Etched edge shift across a diffuse block interface: margin comments

[1] At "the edge lies at x_e"
A vertical interface separates a block that the etch removes from a block that serves as mask. The coordinate x is normal to the interface, has its origin where the mask fraction is 1/2, and points into the mask. The mask fraction is

f(x) = [1 + tanh(2x/Δ)]/2.

The etch acts vertically, column by column, at a rate that mixes linearly:

R(x) = R_M [1 − f(x)] + R_S f(x), with R_M > R_S > 0.

Here R_M is the rate of the removed block and R_S that of the mask. Composition does not vary with depth. A film of thickness h, etched for a time t, then has its edge at

x_e = (Δ/4) ln[(R_M − h/t)/(h/t − R_S)], for R_S < h/t < R_M.

This is the position of one edge. A positive x_e means that the edge has moved into the mask.

[2] At "interface width Δ"
The slope of f at x = 0 is 1/Δ, so the tangent there climbs from 0 to 1 over the distance Δ. This is the sense in which the interface below is 3 nm wide. The distance from f = 1/10 to f = 9/10 is a different measure. Since f/(1 − f) = exp(4x/Δ), those two points lie at x = ∓(Δ/4) ln 9, and their separation is (Δ/2) ln 9, here 3.30 nm. A width quoted in that second sense has to be multiplied by 2/ln 9 before it enters the formula as Δ.

[3] At "PS-b-P2VP": the numbers used
The system is a model line in a film of polystyrene-block-poly(2-vinylpyridine). P2VP is assumed to be the removed block and PS the mask. The assumed rates are R_M = 1.0 nm/s and R_S = 0.4 nm/s. The film is 20 nm thick, the etch lasts 35 s, and the PS line has a nominal width w = 12 nm between the two points where f = 1/2. All widths computed below belong to this model.

[4] At "linewidth bias": a WRONG attempt
The following five lines end in a wrong linewidth.

(a) The film clears where R(x) t ≥ h, so the edge satisfies R(x_e) = h/t. Here h/t = 0.571 nm/s.

(b) Solving for the position gives x_e = (Δ/4) ln[(R_M − h/t)/(h/t − R_S)].

(c) With the numbers of comment 3, x_e = 0.687 nm.

(d) The etch has eaten a strip of width x_e from the mask, so the line that remains has the width W = w − x_e.

(e) Hence W = 11.3 nm. WRONG.

[5] The symptom
Ask where the two edges of the line in (e) stand. There are two natural ways to place them, and each contradicts line (a).

First placement: one edge moves by x_e and the other stays at its nominal place. At the nominal place f = 1/2, so the etch reaches a depth of t(R_M + R_S)/2 = 24.5 nm. The film is 20 nm thick. An edge cannot stand where the etch has had time to go deeper than the film. The centre of the line would also have moved sideways by x_e/2 = 0.344 nm, although the composition is mirror-symmetric about the centre and the clearing condition depends on composition alone.

Second placement: the shift is shared, and each edge moves by x_e/2. This restores the symmetry, but the depth reached at x = x_e/2 is 22.1 nm, again more than the film thickness. The reason is general: R(x) falls as x grows, so every point with x < x_e has R(x) t > h and is cleared.

A check of the pitch does not reveal the fault. If the neighbouring space of nominal width s is treated in the same way, it becomes s + x_e, and the sum (w − x_e) + (s + x_e) is still w + s. The clearing condition has to be tested at each edge separately.

[6] The faulty line
Line (d) is at fault. Lines (a) to (c) are sound, but they concern one interface. A line is bounded by two interfaces, and the mask loses a strip of width x_e at each of them. Line (d) subtracts one strip and leaves the other in the linewidth.

[7] The mended derivation, first part: one edge
Write r = h/t. The edge condition R(x_e) = r reads

R_M − (R_M − R_S) f = r,

so the mask fraction at the edge is

f_e = (R_M − r)/(R_M − R_S), and 1 − f_e = (r − R_S)/(R_M − R_S).

The difference R_M − R_S cancels in the quotient:

f_e/(1 − f_e) = (R_M − r)/(r − R_S).

From the definition of the hyperbolic tangent, (1 + tanh y)/(1 − tanh y) = exp(2y). With y = 2x_e/Δ the left side is exp(4x_e/Δ). Taking the logarithm gives

x_e = (Δ/4) ln[(R_M − r)/(r − R_S)].

The factor 1/4 has two sources: a 2 from the argument 2x/Δ, and a 2 from the exponent 2y. Neither of them counts edges.

[8] The mended derivation, second part: two edges
Let X run across the line, with X = 0 at its centre. The nominal interfaces lie at X = −w/2 and X = +w/2. The local coordinate of comment 1 points into the mask at both of them, so

left interface: x = X + w/2,
right interface: x = w/2 − X.

Take the composition near each edge to be that of the nearer interface. Setting x = x_e on both sides gives

X_left = −w/2 + x_e,
X_right = +w/2 − x_e.

The two edges move in opposite directions along X, and the width is their difference:

W = X_right − X_left = w − 2x_e.

The linewidth bias is therefore

W − w = −(Δ/2) ln[(R_M − h/t)/(h/t − R_S)].

For the model line, W = 10.6 nm, and the bias is −1.37 nm.

[9] At "the nearer interface": a test of the doubling
The premise of comment 8 can be removed for an isolated line. Give it both interfaces at once:

f(X) = [tanh(2(X + w/2)/Δ) − tanh(2(X − w/2)/Δ)]/2.

The addition theorems turn this into

f(X) = sinh(2w/Δ)/[cosh(2w/Δ) + cosh(4X/Δ)].

This function is even in X and falls on both sides of the centre. Setting it equal to f_e gives two edges at ±X_e, and the width 2X_e is

W = (Δ/2) arcosh[sinh(2w/Δ)/f_e − cosh(2w/Δ)], for f_e < tanh(w/Δ).

The condition says that the centre of the line is still covered. For the model line this width differs from w − 2x_e by 2 × 10⁻⁶ nm. The factor 2 thus follows from the composition of the whole line, without any separate count of edges.

[10] The size of the error
The wrong width minus the right one is

(w − x_e) − (w − 2x_e) = x_e.

With the 3 nm interface this is 0.687 nm, or 6.47 % of the correct linewidth. The slip reports half of the bias, whatever the rates and the time. At fixed rates, thickness and time, the error in nanometres is proportional to Δ.

[11] At "overetch": the sign of the bias
Define the overetch E by t = (1 + E) h/R_M, so that E = 0 is the time in which the pure removed block clears. The edge shift vanishes when R_M − h/t = h/t − R_S, that is, at

t_0 = 2h/(R_M + R_S), or E_0 = (R_M − R_S)/(R_M + R_S).

For the model film t_0 = 28.6 s and E_0 = 42.9 %. With less overetch x_e is negative, and the line is wider than nominal. With more overetch x_e is positive, and the line is narrower. The etch of 35 s has E = 75 % and belongs to the second case. The slip makes the line too wide in the second case and too narrow in the first, because its error x_e changes sign with the bias.

[12] At "cleared": the height at which the width is read
The edge x_e is the foot of the line, where the remaining thickness reaches zero. At a height z above the substrate the wall stands where R(x) t = h − z, and the same algebra gives

x_z = (Δ/4) ln[(R_M t − h + z)/(h − z − R_S t)], for 0 ≤ z < h − R_S t.

The upper limit h − R_S t is the thickness left on pure mask, here 6 nm. At half that height x_z = 1.34 nm, and the width there is w − 2x_z = 9.31 nm. The shift depends on the height, but it still counts twice at each height.

[13] At "process window": what the slip does to the etch time
Differentiating the edge position with respect to time gives

dx_e/dt = (Δ/4) h (R_M − R_S)/[(R_M t − h)(h − R_S t)].

This is positive throughout the allowed range, so a longer etch narrows the line. The width changes at the rate −2 dx_e/dt, which is −0.200 nm/s at 35 s. The slip halves this sensitivity too.

Now let the linewidth be allowed to depart from nominal by at most b = 1 nm in either direction. Since the bias is −2x_e, each edge may move by at most b/2. The times at the two limits follow from t = h/R(x) with x = −b/2 and x = +b/2:

from 25.1 s to 33.1 s, a window of 8.03 s.

The slip lets each edge move by the full b and gives

from 22.9 s to 38.1 s, a window of 15.2 s.

At either end of this second window the true linewidth departs from nominal by 2b, twice the permitted amount.

The plot below shows the correct linewidth w − 2x_e and the slip's w − x_e against etch time, for Δ = 3 nm, h = 20 nm, w = 12 nm, R_M = 1.0 nm/s and R_S = 0.4 nm/s; the horizontal lines mark the permitted limits w ± b with b = 1 nm. The two curves cross at the nominal width, at t_0 = 28.6 s. Away from that crossing the correct curve is the steeper one, and it stays between the limits for a shorter range of times.

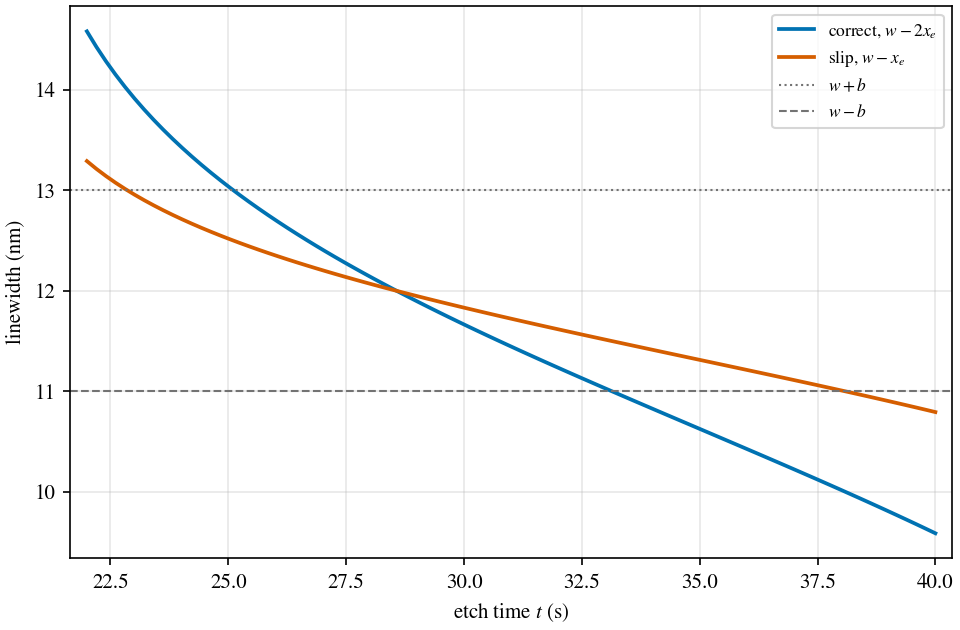

